# The isolation floor of a guard ring

## The problem and its conventions

**Student:** Digital logic drives a substrate contact at 100 MHz, an oscillator sits on the same substrate, and a grounded guard ring lies between them. If the ring intercepts every current path, why should the oscillator receive anything?

**Lecturer:** The intercepted current has to leave through the ring's ground lead. That lead has an impedance, so the ring acquires a voltage, and the ring is itself a contact to the substrate on the oscillator's side. The leakage left in this way by a ring that intercepts every path is what I call the isolation floor.

We work in the sinusoidal steady state of a linear system. A signal is the real part of a complex peak amplitude times $e^{j\omega t}$, with $j^2=-1$ and $\omega=2\pi f$. All voltages are measured from one reference ground, and the substrate has three terminals:

- The aggressor $a$ is held at $V_a$ by an ideal voltage source.
- The guard $g$ is joined to the reference through an impedance $Z_g$, with $\operatorname{Re}Z_g\ge 0$.
- The victim $v$, the sensitive node of the oscillator, is joined to the reference through a resistance $R_L>0$.

To describe a shared ground, let the digital circuit also feed a prescribed return current $I_d$ into the guard terminal, so that it uses the same lead. If $I_k$ is the current entering the substrate through terminal $k$, the two terminations read

$$V_g=Z_g\,(I_d-I_g),\qquad V_v=-R_L I_v. \tag{1}$$

The transfer is $H=V_v/V_a$ at $I_d=0$, and the isolation in decibels is $-20\log_{10}|H|$. With a substrate resistance $R_1$ from aggressor to guard and $R_2$ from guard to victim, I shall show that

$$H=\frac{Z_gR_L}{D},\qquad D=R_1(R_2+R_L)+Z_g(R_1+R_2+R_L). \tag{2}$$

## First derivation: Kirchhoff's node equations

**Lecturer:** Represent the substrate by the two positive resistances $R_1$ and $R_2$, with no other branch. For $Z_g\ne0$, Kirchhoff's current law at the guard and at the victim gives

$$\frac{V_g-V_a}{R_1}+\frac{V_g}{Z_g}+\frac{V_g-V_v}{R_2}=I_d,\qquad \frac{V_g-V_v}{R_2}=\frac{V_v}{R_L}. \tag{3}$$

The second equation yields $V_g=V_v(R_2+R_L)/R_L$. It also lets us replace the third term of the first equation by $V_v/R_L$. Making both substitutions,

$$V_v\left[\frac{R_2+R_L}{R_L}\left(\frac1{R_1}+\frac1{Z_g}\right)+\frac1{R_L}\right]=\frac{V_a}{R_1}+I_d .$$

Multiply by $R_1Z_gR_L$:

$$V_v\left[(R_2+R_L)(R_1+Z_g)+R_1Z_g\right]=Z_gR_L\,(V_a+R_1I_d).$$

Collecting the terms in $Z_g$ shows that the bracket is $D$. Therefore

$$V_v=\frac{Z_gR_L}{D}\,(V_a+R_1I_d), \tag{4}$$

and $I_d=0$ gives (2).

**Student:** You divided by $Z_g$, which excludes a perfect ground, and then by $D$, a complex number that might vanish.

**Lecturer:** For $Z_g=0$, equation (1) gives $V_g=0$, and the victim's node equation then gives $V_v=0$. That is also the value of (4), so the formula covers this case. As for $D$, its real part is at least $R_1(R_2+R_L)$, because $\operatorname{Re}Z_g\ge0$. It cannot vanish.

**Student:** I would have multiplied two voltage dividers, $Z_g/(R_1+Z_g)$ and $R_L/(R_2+R_L)$. Why does that give a different answer?

**Lecturer:** Your product has the denominator $(R_1+Z_g)(R_2+R_L)$, which is $D-R_1Z_g$. The missing term came from the current $V_v/R_L$ that the victim branch draws out of the guard node. Your first divider leaves that current out.

**Student:** Then my objection is to the network itself. Current spreads through a substrate in three dimensions. By choosing two resistors in a chain, you may have chosen the answer.

## Second derivation: the conduction field and reciprocity

**Lecturer:** Then drop the network. Let the substrate be a bounded body $\Omega$ with a positive scalar conductivity $\sigma(\mathbf r)$ and current density $-\sigma\nabla\varphi$. The three terminals are equipotential contacts on its boundary, and the rest of the boundary is insulating. Each connected part of the body touches a contact, and the body is regular enough for the divergence theorem and the maximum principle to apply.

Call a potential admissible if it satisfies

$$\nabla\cdot(\sigma\nabla\varphi)=0,$$

is constant on each contact, and has zero normal derivative on the remaining boundary. With $n$ the outward normal, the current entering through the contact surface $S_k$ is $I_k=\int_{S_k}\sigma\,\partial_n\varphi\,dS$.

Take two admissible potentials, $\varphi$ with terminal values $V_k,I_k$ and $\varphi'$ with terminal values $V'_k,I'_k$. Define, without complex conjugation,

$$B(\varphi',\varphi)=\int_\Omega\sigma\,\nabla\varphi'\cdot\nabla\varphi\;d^3r .$$

The integrand equals $\nabla\cdot(\varphi'\sigma\nabla\varphi)$, so the divergence theorem gives $B(\varphi',\varphi)=\sum_kV'_kI_k$. Since $B$ is symmetric in its arguments,

$$\sum_kV_kI'_k=\sum_kV'_kI_k. \tag{5}$$

This is Green's reciprocity theorem. A constant $\varphi'$ carries no current, so (5) also shows that the three terminal currents of an admissible potential add up to zero.

**Student:** There is no $R_1$ or $R_2$ in any of this. How can it lead to a formula that contains them?

**Lecturer:** The field defines them. Let $u$ be the dimensionless admissible function that equals 1 on the aggressor and 0 on the other two contacts. Let $w$ be the one that equals 1 on the victim and 0 on the other two. Set

$$G_3=-B(u,w),\qquad \frac1{R_1}=B(u,u)-G_3,\qquad \frac1{R_2}=B(w,w)-G_3. \tag{6}$$

In the field $u$, the current entering at the aggressor is $B(u,u)$ per unit voltage. Of this, $G_3$ leaves through the victim, and the remainder $1/R_1$ leaves through the guard. Likewise $1/R_2$ is what the guard collects in the field $w$.

By the maximum principle $u$ and $w$ lie between 0 and 1, so current cannot enter the body at a contact where they are zero. Hence $G_3$, $1/R_1$ and $1/R_2$ are non-negative. I assume that the guard is in conducting contact with both sides, so that the last two are positive.

**Student:** If you now write node equations with those three conductances, you are repeating the first derivation.

**Lecturer:** I shall write none. Let $\varphi$ be the actual potential. The unknowns that we do not want in (5) are $I_a$, $V_g$ and $I_g$, and I can choose a probe field $\varphi'$ that removes all three. To remove $I_a$, the probe must vanish on the aggressor. To remove the guard's unknowns, it must send some current $I_0\ne0$ out through the guard while holding the guard at $Z_gI_0$. Try

$$\varphi'=Z_gI_0\,(1-u)+C\,w ,$$

with a constant $C$ still to be fixed. Its contact voltages are $V'_a=0$, $V'_g=Z_gI_0$ and $V'_v=Z_gI_0+C$. Its currents follow from (6):

$$I'_a=B(u,\varphi')=-Z_gI_0\left(\frac1{R_1}+G_3\right)-CG_3,$$

$$I'_v=B(w,\varphi')=Z_gI_0G_3+C\left(\frac1{R_2}+G_3\right),$$

$$I'_g=-I'_a-I'_v=\frac{Z_gI_0}{R_1}-\frac{C}{R_2}.$$

The requirement $I'_g=-I_0$ fixes $C=I_0R_2(1+Z_g/R_1)$. With the abbreviation $M=R_1R_2+Z_g(R_1+R_2)$, the remaining terminal values become

$$V'_v=\frac{I_0M}{R_1},\qquad I'_a=-\frac{I_0(Z_g+G_3M)}{R_1},\qquad I'_v=\frac{I_0(R_1+Z_g+G_3M)}{R_1}.$$

**Student:** That probe does not respect the load $R_L$ at the victim. Are you allowed to use it?

**Lecturer:** Equation (5) requires that both fields be admissible inside the body. It places no condition on what is connected outside. Written out, it says

$$V_aI'_a-I_0V_g+V_vI'_v=Z_gI_0I_g+V'_vI_v .$$

The actual field obeys (1). The guard terms therefore combine into $I_0(V_g+Z_gI_g)=I_0Z_gI_d$, and $I_v=-V_v/R_L$. One unknown is left:

$$V_v\left(I'_v+\frac{V'_v}{R_L}\right)=-V_aI'_a+I_0Z_gI_d .$$

Insert the probe values, multiply by $R_1R_L/I_0$, and use $R_L(R_1+Z_g)+M=D$. The result is

$$V_v=R_L\,\frac{(Z_g+G_3M)\,V_a+R_1Z_g\,I_d}{D+G_3R_LM}. \tag{7}$$

The denominator has a positive real part, since $D$ and $M$ do and $G_3\ge0$.

**Student:** That is not (4). It contains $G_3$.

**Lecturer:** We have yet to use your premise that the ring intercepts every path. It means that the guard cuts the body into two parts, one touching the aggressor and the other touching the victim. In the victim's part, $u$ vanishes on all contacts, so it vanishes throughout by the maximum principle. In the aggressor's part the same holds for $w$. Then $\nabla u\cdot\nabla w=0$ everywhere and $G_3=0$. Equation (7) reduces to (4), and with $I_d=0$ to (2), whatever the shapes of the two parts.

## How the floor depends on frequency

**Student:** Can I then say that the leakage is proportional to the ground impedance?

**Lecturer:** Under a condition that we can derive. Divide the numerator and denominator of (2) by $R_1+R_2+R_L$:

$$H=H_\infty\frac{Z_g}{Z_g+R_p},\qquad H_\infty=\frac{R_L}{R_1+R_2+R_L},\qquad R_p=\frac{R_1(R_2+R_L)}{R_1+R_2+R_L}. \tag{8}$$

Here $H_\infty$ is the transfer with the ring floating, and $R_p$ is $R_1$ in parallel with $R_2+R_L$. The proportional form is

$$H_{\rm lin}=\frac{H_\infty Z_g}{R_p}=\frac{Z_gR_L}{R_1(R_2+R_L)},$$

and (8) gives $H_{\rm lin}/H-1=Z_g/R_p$. Its relative error thus has the magnitude $|Z_g|/R_p$, and the condition is $|Z_g|\ll R_p$.

Now let the lead be a resistance in series with an inductance, $Z_g=R_g+j\omega L_g$, both positive and independent of frequency. Then

$$|H|=H_\infty\sqrt{\frac{\omega^2+\omega_z^2}{\omega^2+\omega_p^2}},\qquad \omega_z=\frac{R_g}{L_g},\qquad \omega_p=\frac{R_g+R_p}{L_g}. \tag{9}$$

The slope on logarithmic axes is

$$s=\frac{d\ln|H|}{d\ln\omega}=\frac{\omega^2}{\omega^2+\omega_z^2}-\frac{\omega^2}{\omega^2+\omega_p^2}.$$

Since $\omega_p>\omega_z$, we have $0<s<1$ at every positive frequency. In the window $\omega_z\ll\omega\ll\omega_p$, whose existence requires $R_g\ll R_p$, equation (9) becomes

$$|H|\approx\frac{\omega L_gR_L}{R_1(R_2+R_L)} .$$

So an inductive ground makes a small leakage rise in proportion to frequency.

**Student:** A proportional rise would eventually deliver more voltage to the victim than the aggressor has.

**Lecturer:** It ends with the window. By (9), $|H|$ climbs from $H_\infty R_g/(R_g+R_p)$ at zero frequency toward $H_\infty$, which is less than 1. Far above $\omega_p$ the model's ring isolates as a floating ring does.

## A model layer and an oscillator

**Student:** Does the inductance matter already at 100 MHz?

**Lecturer:** Take a model semiconductor layer on an insulator, with an assumed resistivity $\rho$ of 1 Ω cm and an assumed thickness $d$ of 10 µm. Three concentric contacts run through its full thickness, so $G_3=0$. Their radii are assumed too. The victim is a disc of radius $r_v$ = 10 µm, the guard fills the annulus from $r_i$ = 20 µm to $r_o$ = 30 µm, and the aggressor bounds the layer at $r_a$ = 100 µm.

Outside the guard $u=\ln(r/r_o)/\ln(r_a/r_o)$, and inside it $w=\ln(r_i/r)/\ln(r_i/r_v)$. Integrating (6) with the volume element $2\pi r\,d\,dr$ gives

$$R_1=\frac{\rho}{2\pi d}\ln\frac{r_a}{r_o},\qquad R_2=\frac{\rho}{2\pi d}\ln\frac{r_i}{r_v},$$

or $R_1$ = 192 Ω and $R_2$ = 110 Ω. Assume further $R_L$ = 500 Ω, $R_g$ = 0.2 Ω and $L_g$ = 2 nH. All the following figures belong to this model.

We find $R_p$ = 146 Ω, and the corner frequencies $\omega_z/2\pi$ and $\omega_p/2\pi$ are 15.9 MHz and 11.6 GHz. At 100 MHz, which lies between them, $|Z_g|$ is 1.27 Ω. The error of the proportional form is 0.87 percent, and the slope $s$ is 0.975.

| Condition | Isolation (dB) |
|---|---|
| Ring grounded, zero-frequency limit | 61.4 |
| Ring grounded, 100 MHz | 45.3 |
| Ring grounded, 1000 MHz | 25.4 |
| Ring floating | 4.1 |

The inductance therefore costs 16.1 dB at 100 MHz.

The leakage climbs from one plateau to another, as the plot of (9) against frequency shows for the model layer with $R_L$ = 500 Ω, $R_g$ = 0.2 Ω and $L_g$ = 2 nH. The straight line is the window form $\omega L_gR_L/[R_1(R_2+R_L)]$, which follows the full result well between the corners at 15.9 MHz and 11.6 GHz. Below the lower corner the lead's resistance sets the floor, and above the upper one $|H|$ levels off toward the floating ring's $H_\infty$ = 0.623.

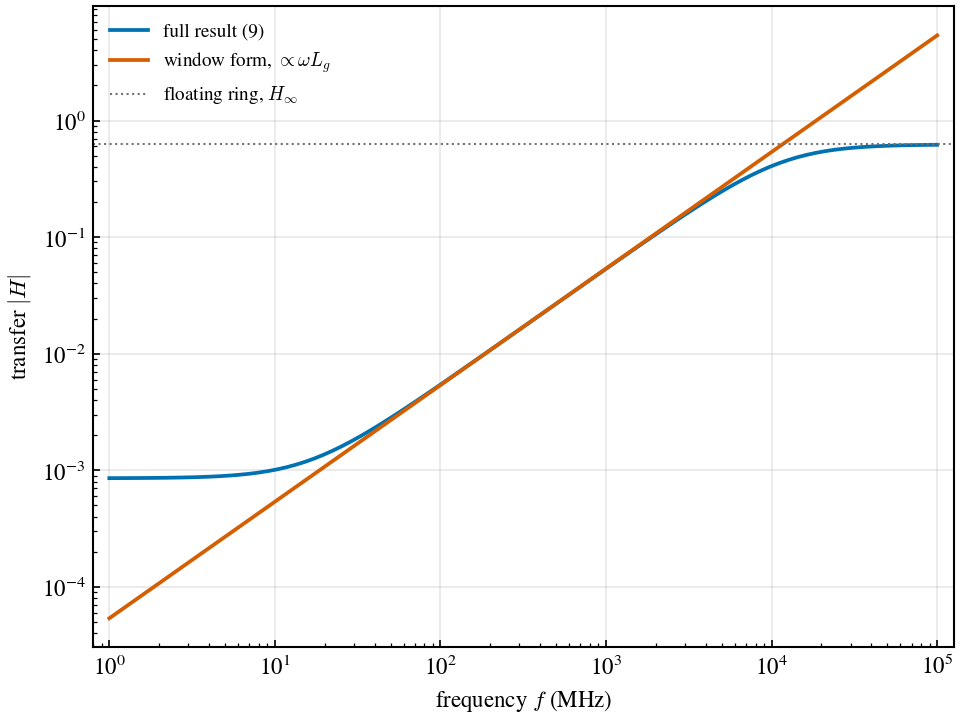

**Student:** Suppose I need 50 dB. How much inductance can I afford?

**Lecturer:** Let $h<H_\infty$ be the largest permitted value of $|H|$, and put $\eta=h/H_\infty$. Squaring (9) and solving $|H|\le h$ for the inductance gives

$$\omega^2L_g^2\le\frac{\eta^2(R_g+R_p)^2-R_g^2}{1-\eta^2}.$$

If the right side is negative, the lead's resistance already exceeds what the target allows. For your target it is positive, and $L_g$ must not exceed 1.14 nH.

**Student:** I could move the aggressor away instead. As $R_1$ grows, (2) tends to zero, so where is the floor?

**Lecturer:** The floor (2) refers to given $R_1$, $R_2$ and $R_L$, and a larger $R_1$ does reduce it. But the lead is shared. By (4), the return current acts as an extra aggressor voltage $R_1I_d$, so at fixed $V_a$ and $I_d$

$$\lim_{R_1\to\infty}V_v=\frac{Z_gR_L}{Z_g+R_2+R_L}\,I_d .$$

That contribution survives however large $R_1$ becomes.

For the model, assume $V_a$ = 0.1 V. Without a return current, $|V_v|$ is 0.543 mV. An assumed return current of 5 mA, in phase with $V_a$, adds $R_1I_d$ = 0.958 V to the drive and raises $|V_v|$ to 5.75 mV.

**Student:** How does that voltage show in the oscillator's spectrum?

**Lecturer:** Let the oscillator have a constant amplitude and an instantaneous frequency that shifts by $K$ times the victim voltage, with an assumed $K$ of 10 MHz/V. Integrating the shift $2\pi K|V_v|\cos\omega t$ over time gives the phase modulation $\beta\sin\omega t$, where $\beta=K|V_v|/f$. The Jacobi–Anger expansion,

$$e^{j\beta\sin\omega t}=\sum_{m=-\infty}^{\infty}J_m(\beta)\,e^{jm\omega t},$$

with $J_m$ the Bessel functions of the first kind, then gives sidebands at offsets $\pm f$ whose amplitude relative to the carrier is $|J_1(\beta)/J_0(\beta)|$. Each lies 91.3 dB below the carrier without the return current, and 70.8 dB below it when the lead is shared.

## What each route assumes

**Student:** Two derivations can agree because they share a premise. What do these share?

**Lecturer:** They share linearity, the steady state, prescribed sources $V_a$ and $I_d$, a single voltage for the whole ring, and the terminations (1). Those terminations contain no mutual inductance between leads, and they return the load to the reference ground.

The last point decides what the victim senses. If the load in the two-resistor network returns to the ring instead, the victim's node equation becomes $(V_v-V_g)(1/R_2+1/R_L)=0$. The voltage across the load is then zero, although both its ends move with the ring. Equation (2) describes a victim whose reference lies at the far end of the ground lead.

**Student:** What does the first route assume beyond that?

**Lecturer:** It assumes the topology: one branch from aggressor to guard, one from guard to victim, and no other substrate branch. It takes $R_1$ and $R_2$ as given and makes no statement about geometry or about conduction inside the body.

Its algebra uses the linearity of each branch and does not require the branch impedances to be real. Equation (4) therefore holds with complex impedances in place of $R_1$, $R_2$ and $R_L$, provided that $D\ne0$. For instance, a source impedance $Z_s$ is in series with $R_1$ and is included by writing $R_1+Z_s$ for $R_1$, with $V_a$ the open-circuit voltage of the source.

**Student:** And the second route?

**Lecturer:** It assumes a local Ohm's law with a scalar conductivity, which makes $B$ symmetric. It takes the electric field to be the gradient of a potential, so it omits magnetic induction in the body, and it omits displacement current. It assumes three equipotential contacts with insulation elsewhere, so there is no grounded back contact. From these premises it derives the values of $R_1$ and $R_2$, and it turns the assumed topology of the first route into a condition on the field, $G_3=0$.

**Student:** Suppose that current can pass beneath the ring and that condition fails.

**Lecturer:** Then (7) applies. With a perfect ground, $Z_g=0$, it leaves the transfer

$$H_0=\frac{G_3R_q}{1+G_3R_q},\qquad R_q=\frac{R_2R_L}{R_2+R_L}.$$

This is positive for $G_3>0$, whereas (2) vanishes at $Z_g=0$. So $G_3=0$ is necessary as well as sufficient for (2) to hold at every $Z_g$. For a second model body with the same $R_1$ and $R_2$ and an assumed $1/G_3$ of 50 kΩ, the isolation at 100 MHz is 44.4 dB with our lead and 54.9 dB with a perfect ground.

**Student:** You also omitted displacement current at a radio frequency. Can the field route account for it?

**Lecturer:** It can if the permittivity is $\varepsilon(\mathbf r)=\tau\sigma(\mathbf r)$ with one constant $\tau$, and if no displacement current crosses the insulating boundary. The total current density is then $-(1+j\omega\tau)\sigma\nabla\varphi$. The constant factor drops out of the field equation, so $u$ and $w$ are unchanged, while every terminal current is multiplied by $1+j\omega\tau$. Both $R_1$ and $R_2$ are divided by that factor, and $G_3=0$ stays zero.

With an assumed relative permittivity of 12 for the model layer, $\omega\tau=\omega\varepsilon\rho$ is 6.68 × 10⁻⁴ at 100 MHz. Inserting the two complex impedances in (2) changes $|H|$ by a fraction 4.9 × 10⁻⁶ of its value.